# Saturated gain and minimum density of an inhomogeneous dot layer

## Setup and result

A guided mode of vacuum wavelength $\lambda$ travels along a layer of InAs dots in InP with $N_s$ dots per unit area.

**Conventions and common premises**

- Each dot has one ground level for electrons and one for holes, with two states each. $f_e$ and $f_h$ are the mean electron and hole occupations per state, equal for the two states of a level and, until stated otherwise, for all dots.
- A *channel* $j$ is one electron state paired with one hole state. It emits spontaneously at rate $A_j$ when both are full. The time $\tau$ belongs to the full ground level:
$$\frac1\tau=\sum_j A_j .$$
If two channels of equal rate $A_1$ are allowed, $\tau=1/(2A_1)$.
- All channels of a dot have the same energy $E$, whatever its other states hold. Over the dots, $E$ is Gaussian about $\hbar\omega_0=2\pi\hbar c/\lambda$ with standard deviation $s$:
$$G(E)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-(E-\hbar\omega_0)^2/2s^2},\qquad G(\hbar\omega_0)=\frac1{\sqrt{2\pi}\,s}.$$
- $s\ll\hbar\omega_0$, so powers of the photon energy are taken at line centre.
- The index $n$ is uniform and free of dispersion, for the mode and for spontaneous emission alike.
- The summed channel strength of a dot is the same for every polarisation.
- The signal is too weak to change the occupations.
- $P$ is the mode power per unit width. A slab of thickness $a$ containing the dots holds the fraction $\Gamma$ of it, with uniform intensity $I=\Gamma P/a$.
- $g$ is the gain coefficient of power, $dP/dx=gP$. The total loss $\alpha$, internal plus mirror loss, is fixed and refers to power too.

**Result**
$$g=g_{\max}(f_e+f_h-1),\qquad g_{\max}=\frac{1}{4\sqrt{2\pi}}\left(\frac{\lambda}{n}\right)^2\frac{\hbar}{\tau s}\,\frac{\Gamma}{a}\,N_s ,$$
$$N_s>N_{\min}=4\sqrt{2\pi}\left(\frac n\lambda\right)^2\frac{\tau s}{\hbar}\,\frac a\Gamma\,\alpha .$$

The gain saturates at $g_{\max}$ when both levels are full.

## Route A: dipoles and the golden rule

**A1. Stimulated rate.** At the dot the field is $F\cos\omega t$ along the unit vector $\mathbf e$, with intensity $I=\tfrac12 n\varepsilon_0cF^2$. Channel $j$ has the dipole matrix element $\mathbf d_j$. The resonant half of the cosine gives a coupling of magnitude $|\mathbf e\cdot\mathbf d_j|F/2$. The golden rule, with a normalised Lorentzian $L$ of half width $\gamma$ at half maximum as the homogeneous line, gives
$$W_j=\frac{2\pi}{\hbar}\,\frac{|\mathbf e\cdot\mathbf d_j|^2F^2}{4}\,L(\hbar\omega-E).$$

**A2. Occupations.** Let $n_e,n_h$ be 0 or 1. Emission needs $n_en_h=1$; absorption needs $(1-n_e)(1-n_h)=1$. The difference is
$$n_en_h-(1-n_e)(1-n_h)=n_e+n_h-1 .$$
This is linear, so its mean is $f_e+f_h-1$, even if $n_e$ and $n_h$ are correlated.

**A3. Cross-section of a full dot.** Put $D^2=\sum_j|\mathbf d_j|^2$. Equal strength for every polarisation means $\sum_j|\mathbf e\cdot\mathbf d_j|^2=D^2/3$. Emitted power divided by intensity is
$$\sigma=\frac{\hbar\omega\sum_jW_j}{I}=\frac{\pi\omega D^2}{3n\varepsilon_0c}\,L(\hbar\omega-E).$$

**A4. Eliminate the dipole.** A mode of volume $V$ has the squared vacuum coupling $|\mathbf e\cdot\mathbf d_j|^2\hbar\omega/(2\varepsilon_0n^2V)$. Counting two polarisations with $k=nE/\hbar c$, the mode density per volume and energy is
$$\rho(E)=\frac{2\cdot4\pi k^2}{(2\pi)^3}\frac{dk}{dE}=\frac{n^3E^2}{\pi^2\hbar^3c^3}.$$
Averaged over directions and polarisations, $|\mathbf e\cdot\mathbf d_j|^2$ becomes $|\mathbf d_j|^2/3$. Hence
$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{\hbar\omega}{2\varepsilon_0n^2}\,\frac{D^2}{3}\,\rho(\hbar\omega)=\frac{n\omega^3D^2}{3\pi\varepsilon_0\hbar c^3}.$$
Solve for $D^2$, insert it in $\sigma$ and use $c/\omega=\lambda/2\pi$:
$$\sigma=\frac{\pi^2\hbar c^2}{n^2\omega^2\tau}\,L=\frac14\left(\frac\lambda n\right)^2\frac\hbar\tau\,L(\hbar\omega-E).$$

**A5. Average over the dots.** At line centre, with $u=E-\hbar\omega_0$, write
$$L(u)=\frac1\pi\int_0^\infty e^{-\gamma t}\cos(ut)\,dt .$$
The Gaussian mean of $\cos(ut)$ is $e^{-s^2t^2/2}$. Therefore
$$\langle L\rangle=\frac1\pi\int_0^\infty e^{-\gamma t-s^2t^2/2}\,dt=\frac{v}{\sqrt{2\pi}\,s},\qquad v=e^{y^2}\operatorname{erfc}y,\quad y=\frac{\gamma}{\sqrt2\,s}.$$
For $\gamma/s\to0$, $v\to1$ and $\langle L\rangle\to G(\hbar\omega_0)$.

**A6. Modal gain.** The layer adds the power $N_s\langle\sigma\rangle(f_e+f_h-1)I$ per unit area. With $I=\Gamma P/a$,
$$g=N_s\frac\Gamma a\cdot\frac14\left(\frac\lambda n\right)^2\frac\hbar\tau\cdot\frac1{\sqrt{2\pi}\,s}\,(f_e+f_h-1),$$
which is the stated gain.

**A7. Threshold.** Setting $g=\alpha$ and using $g_{\max}\propto N_s$ gives
$$f_e+f_h=1+\frac{\alpha}{g_{\max}}=1+\frac{N_{\min}}{N_s}.$$
At finite pumping $f_e+f_h<2$, so $N_s>N_{\min}$.

## Route B: detailed balance and photon counting

No dipole or field amplitude enters.

**B1. Thermal test.** Place a dot in thermal radiation at temperature $T$ in the medium. For channel $j$, the upper configuration has the electron in the conduction state and a hole in the valence state. In the lower one the electron has returned to the valence state. Both have the same charge, so their equilibrium probabilities obey
$$\frac{p_u}{p_l}=X=e^{-E/k_BT}.$$

**B2. Balance.** Let $S_j$ be the absorption cross-section integrated over photon energy, and $S_j'$ that of stimulated emission, both averaged over direction and polarisation. The line is narrow. The photon flux per unit energy is $(c/n)\rho N$, where
$$\rho=\frac{n^3E^2}{\pi^2\hbar^3c^3},\qquad N=\frac{1}{e^{E/k_BT}-1}.$$
Here $\rho$ counts two polarisations for wave numbers $k=nE/\hbar c$. Detailed balance for the channel requires
$$X\left(A_j+S_j'\frac cn\rho N\right)=S_j\frac cn\rho N .$$
The coefficients $A_j,S_j,S_j'$ do not depend on $T$. Divide by $(c/n)\rho N$ and let $T\to\infty$: $X\to1$ and $N\to\infty$ give $S_j'=S_j$. Since $N(1-X)=X$, what remains is
$$A_j=S_j\frac cn\rho .$$

**B3. Strength of a full dot.** Sum over channels and use $E=2\pi\hbar c/\lambda$:
$$S=\sum_jS_j=\frac{n}{c\rho\,\tau}=\frac{\pi^2\hbar^3c^2}{n^2E^2\tau}=\frac14\left(\frac\lambda n\right)^2\frac\hbar\tau .$$
By the polarisation premise, this average is also the value for the guided mode.

**B4. Count photons in the mode.** Under pumping, the thermal ratio of B1 no longer applies, but the coefficients remain. The net emission of a channel is weighted by
$$p_u-p_l=\langle n_en_h\rangle-\langle(1-n_e)(1-n_h)\rangle=f_e+f_h-1,$$
with $n_e,n_h$ the occupation numbers, 0 or 1. A photon flux $\Phi$ per unit width gives the flux density $\Gamma\Phi/a$ at the dots. A narrow line at $E$ has the cross-section $S\,\delta(\hbar\omega-E)$. Summing over dots,
$$\frac{d\Phi}{dx}=N_s\frac{\Gamma\Phi}{a}\,S\int G(E)\,\delta(\hbar\omega-E)\,(f_e+f_h-1)\,dE .$$
Hence
$$g(\omega)=N_s\frac\Gamma a\,S\,G(\hbar\omega)\,(f_e+f_h-1).$$
At $\omega=\omega_0$ this is the stated gain.

**B5. Minimum density.** Now let the occupations differ from dot to dot. Still $f_e+f_h-1\le1$ for each energy, and $G(\hbar\omega)\le G(\hbar\omega_0)$. Thus
$$g(\omega)\le N_s\frac\Gamma a\,\frac{S}{\sqrt{2\pi}\,s}=g_{\max}$$
at every photon energy within the line. Lasing needs as many photons gained as lost per unit length, $g(\omega)=\alpha$. States that are not completely full make the inequality strict, so $g_{\max}>\alpha$. Solving for $N_s$ gives $N_s>N_{\min}$, proportional to $\alpha s$.

## What each route assumes

| | Route A | Route B |
|---|---|---|
| Light–matter coupling | electric dipole, golden rule | rates linear in photon number, detailed balance |
| Link between gain and $\tau$ | the same $D^2$ in both rates | Planck occupation and Boltzmann ratio |
| Homogeneous line | Lorentzian, then $\gamma/s\to0$ | narrow from the start |
| Occupations | equal for all dots | free to vary in the density bound |

Both routes use the common premises of the setup. Two assumptions can be relaxed within Route A.

- **Finite $\gamma$.** The gain at centre is multiplied by $v$. Because $G(E)<G(\hbar\omega_0)$ away from centre, $v<1$ for $\gamma>0$. The minimum density becomes $N_{\min}/v$.
- **Oriented dipoles.** The gain is multiplied by $3\sum_j|\mathbf e\cdot\mathbf d_j|^2/D^2$. For two equal channels with opposite circular dipoles in the layer plane, this factor is $3/2$ for linear polarisation in that plane. The minimum density then falls to $2/3$ of its value.

## Worked numbers

Take $\lambda$ = 1550 nm. The model sets $n=\sqrt{\varepsilon_\infty}$ with $\varepsilon_\infty$ = 9.6 for InP (compiled value, Rakita 2019), so $n$ = 3.10.

Assumed model parameters:

- $\tau$ = 1 ns and $s$ = 20 meV
- $a$ = 5 nm and $\Gamma$ = 0.01
- $N_s$ = 5 × 10¹⁰ cm⁻² and $\alpha$ = 5 cm⁻¹

They give $g_{\max}$ = 8.21 cm⁻¹ and $N_{\min}$ = 3.04 × 10¹⁰ cm⁻². The layer can reach threshold. With $f_e=f_h=f$, it does so at
$$f=\frac12\left(1+\frac{\alpha}{g_{\max}}\right),$$
that is, at $f$ = 0.804.

Now change $s$ to the assumed values 10 meV and 40 meV, with all else fixed:

| $s$ (meV) | $g_{\max}$ (cm⁻¹) | $N_{\min}$ (cm⁻²) | $f$ required |
|---|---|---|---|
| 10 | 16.4 | 1.52 × 10¹⁰ | 0.652 |
| 20 | 8.21 | 3.04 × 10¹⁰ | 0.804 |
| 40 | 4.11 | 6.09 × 10¹⁰ | 1.11 |

In the last row the required $f$ exceeds 1. No pumping brings that layer to threshold.

The modal gain $g$ at line centre is plotted against the common occupation $f=f_e=f_h$ for the three values of $s$, with $N_s$ = 5 × 10¹⁰ cm⁻² and the other parameters held fixed. Each line ends at its $g_{\max}$ when the levels are full. The lines for 10 meV and 20 meV cross the loss $\alpha$ at the required $f$, while the line for 40 meV stays below it throughout.

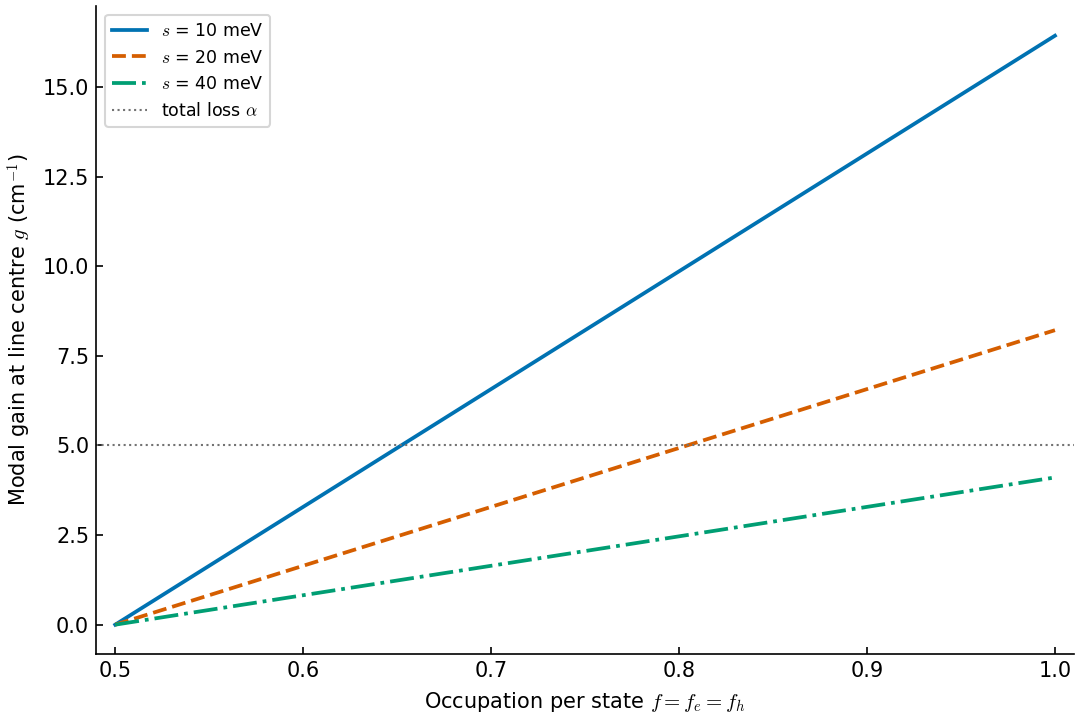

For an assumed homogeneous half width $\gamma$ = 2 meV at $s$ = 20 meV, $v$ = 0.925. The minimum density rises to 3.29 × 10¹⁰ cm⁻², still below the assumed $N_s$.